## The sign of the interaction term in the deviation from local equilibrium

The attempt below is **wrong**: it relates the deviations of a Fermi liquid from local and from global equilibrium by the factor $1-F_l/(2l+1)$, where the correct factor is $1+F_l/(2l+1)$.

### Premises and conventions

Take an isotropic, normal Fermi liquid of spin-1/2 particles in a volume $V$, at zero temperature and fixed chemical potential $\mu$, with $n_0(\varepsilon)=\Theta(\mu-\varepsilon)$. Deviations are kept to first order and are diagonal in spin, $\sigma=\pm1$. The interaction $f=f^s+f^a\,\boldsymbol\sigma\cdot\boldsymbol\sigma'$ then gives the quasiparticle energy, without external fields, as

$$\varepsilon_{\mathbf p\sigma}[n]=\varepsilon^0_p+\delta\varepsilon_{\mathbf p\sigma},\qquad \delta\varepsilon_{\mathbf p\sigma}=\frac1V\sum_{\mathbf p'\sigma'}(f^s+\sigma\sigma'f^a)\,\delta n_{\mathbf p'\sigma'}.$$

The deviations from global and from local equilibrium are, respectively,

$$\delta n=n-n_0(\varepsilon^0)=\delta(\varepsilon^0-\mu)\,\nu,\qquad \delta\bar n=n-n_0(\varepsilon[n])=\delta(\varepsilon^0-\mu)\,\bar\nu .$$

Here $\nu_\sigma(\hat{\mathbf p})=\nu^s+\sigma\nu^a$ is the outward displacement of the Fermi surface in energy units; $\bar\nu$ and $\delta\varepsilon$ are split in the same way.

Let $N(0)$ be the density of states per volume at the Fermi level for both spins, and $\theta$ the angle between $\mathbf p$ and $\mathbf p'$. In three dimensions write $F^{s,a}=N(0)f^{s,a}=\sum_lF_l^{s,a}P_l(\cos\theta)$. The spin sum separates the channels $s$ and $a$. In each, the addition theorem for the spherical harmonics $Y_{lm}$ gives

$$\delta\varepsilon(\hat{\mathbf p})=\int\frac{d\Omega'}{4\pi}F(\theta)\,\nu(\hat{\mathbf p}'),\qquad \delta\varepsilon_{lm}=\frac{F_l}{2l+1}\,\nu_{lm}.\tag{1}$$

The spin parameters are defined as $B_l=F_l^a/(2l+1)$.

### The wrong attempt

Expanding $n_0(\varepsilon^0+\delta\varepsilon)$ gives

$$\delta\bar n=\delta n-\frac{\partial n_0}{\partial\varepsilon}\,\delta\varepsilon.\tag{2}$$

Arguing that the derivative of a step is a delta function, the attempt sets

$$\frac{\partial n_0}{\partial\varepsilon}=+\delta(\varepsilon-\mu)\qquad\text{(wrong)}.\tag{3}$$

Then $\bar\nu=\nu-\delta\varepsilon$, and Eq. (1) yields

$$\bar\nu_{lm}=\left(1-\frac{F_l}{2l+1}\right)\nu_{lm}\qquad\text{(wrong)}.\tag{4}$$

### The symptom

Equation (4) passes the free-gas check, since $\bar\nu=\nu$ at $f=0$. To test the interaction term, add a Zeeman energy $-\sigma h$. In equilibrium each spin fills the states up to $\varepsilon[n]=\mu+\sigma h$, so $\bar\nu^a=h$. An isotropic displacement $\nu_\sigma=\sigma u$ carries the spin density $M=N(0)u$. With $\chi=M/h$, Eq. (4) predicts

$$\frac{\chi}{N(0)}=\frac1{1-B_0}\qquad\text{(wrong)}.$$

The energy gives $\chi$ without any derivative of $n_0$. Moving the two Fermi surfaces costs

$$\sum_\sigma\frac{N(0)}{2}\int_0^{\sigma u}\xi\,d\xi=\frac{1}{2}N(0)u^2$$

per volume, where $\xi=\varepsilon^0-\mu$. The interaction adds $\frac{1}{2}\sum\delta\varepsilon\,\delta n/V=\frac{1}{2}N(0)B_0u^2$, and the field adds $-hM$. To second order the total is

$$W(u)=N(0)\left[\tfrac12(1+B_0)u^2-hu\right].$$

For $B_0>-1$ its minimum lies at $u=h/(1+B_0)$, so

$$\frac{\chi}{N(0)}=\frac1{1+B_0}.\tag{5}$$

A negative $B_0$ makes polarization cheaper and enhances $\chi$, whereas the attempt predicts a reduction. The attempt also puts the divergence at $B_0=+1$, where $W$ has a stable minimum, and misses it at $B_0=-1$, where the stiffness vanishes.

The plot below shows $\chi/N(0)$ against $B_0$ on a logarithmic scale, from Eq. (5) and from the wrong attempt. The curves are mirror images that meet only at the free-gas point $B_0=0$, which is why that check cannot reveal the error. At $B_0=-0.29$, the value assumed for potassium in the last section, they lie on opposite sides of the free-gas line: the correct result is 1.41, the wrong one 0.78.

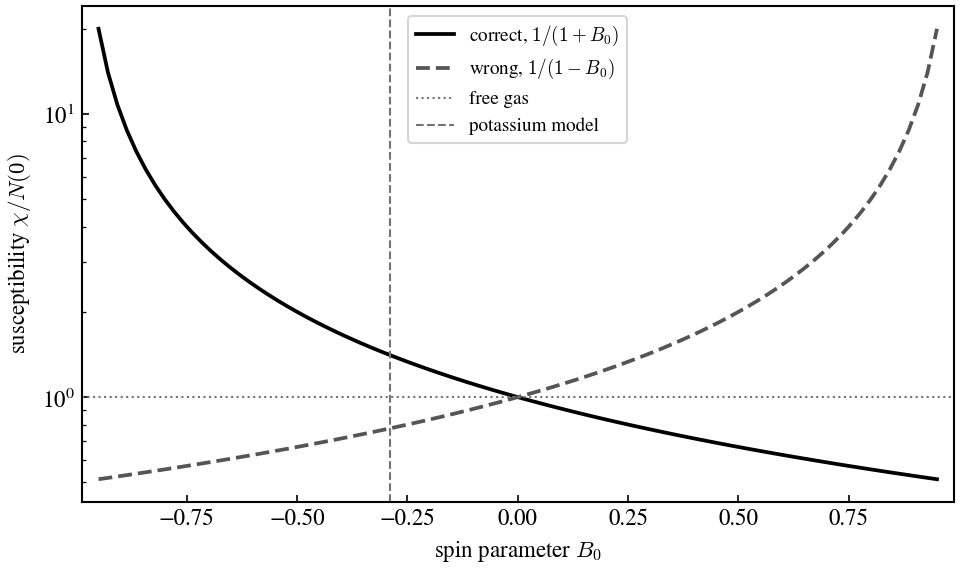

### The faulty line

The fault is Eq. (3). The occupation falls from 1 to 0 as the energy rises, so its derivative must integrate to $-1$:

$$\frac{\partial n_0}{\partial\varepsilon}=-\delta(\varepsilon-\mu).\tag{6}$$

### The mended derivation

Inserting Eq. (6) into Eq. (2) gives $\bar\nu=\nu+\delta\varepsilon$. The positions of the edges confirm this: $n$ is filled up to $\varepsilon^0=\mu+\nu$, while $n_0(\varepsilon[n])$ is filled up to $\varepsilon^0=\mu-\delta\varepsilon$, and the shell between them has the signed width $\nu+\delta\varepsilon$. With Eq. (1), in either spin channel,

$$\boxed{\delta\bar n_{lm}=\left(1+\frac{F_l}{2l+1}\right)\delta n_{lm}}\tag{7}$$

Setting $\bar\nu^a=h$ now gives $u=h/(1+B_0)$, in agreement with Eq. (5).

In two dimensions $\bar\nu=\nu+\delta\varepsilon$ still holds. The average in Eq. (1) becomes $\int d\phi'/2\pi$ over the Fermi circle, with $\theta=\phi-\phi'$ and harmonics $e^{il\phi}$. For $l\ge1$,

$$\int_0^{2\pi}\frac{d\phi'}{2\pi}\cos[l(\phi-\phi')]\,e^{\pm il\phi'}=\frac12e^{\pm il\phi},$$

while the constant term averages to itself. The convention $F=\sum_{l\ge0}F_l\cos l\theta$ therefore gives

$$\delta\bar n_0=(1+F_0)\,\delta n_0,\qquad \delta\bar n_{\pm l}=\left(1+\frac{F_l}2\right)\delta n_{\pm l}\quad(l\ge1),$$

where the subscripts label harmonics. The convention $F=\sum_{l=-\infty}^{\infty}\tilde F_le^{il\theta}$ gives $\delta\bar n_l=(1+\tilde F_l)\,\delta n_l$ for every integer $l$. The two agree because $\tilde F_0=F_0$ and $\tilde F_{\pm l}=F_l/2$ for $l\ge1$.

### The size of the error

Take a three-dimensional model of potassium with the assumed spin-wave parameters $B_0=-0.29$ and $B_1=-0.07$, that is, $F_0^a=-0.29$ and $F_1^a=-0.21$. The results below belong to this model.

The $l=0$ factor fixes the susceptibility. The $l=1$ factor fixes the spin current $\mathbf j=V^{-1}\sum\sigma\,n\,\nabla_{\mathbf p}\varepsilon[n]$. Indeed, $n_0(\varepsilon[n])\nabla_{\mathbf p}\varepsilon[n]$ is a total gradient and sums to zero, which leaves $\mathbf j=V^{-1}\sum\sigma\,\mathbf v\,\delta\bar n$ with $\mathbf v=\nabla_{\mathbf p}\varepsilon^0$. For a given $\delta n$, the current is thus proportional to $1+B_1$.

The relative error of the factor in Eq. (4) is

$$\frac{1-B_l}{1+B_l}-1=-\frac{2B_l}{1+B_l}.$$

| Quantity | Correct | Wrong | Relative error |
|---|---|---|---|
| $\delta\bar n^a/\delta n^a$ for $l=0$ | 0.71 | 1.29 | +82% |
| $\delta\bar n^a/\delta n^a$ for $l=1$ | 0.93 | 1.07 | +15% |
| $\chi/N(0)$ | 1.41 | 0.78 | -45% |

The slip overstates the spin current of a given distortion by 15%. It turns a susceptibility enhanced by 41% over $N(0)$ into one reduced by 22%.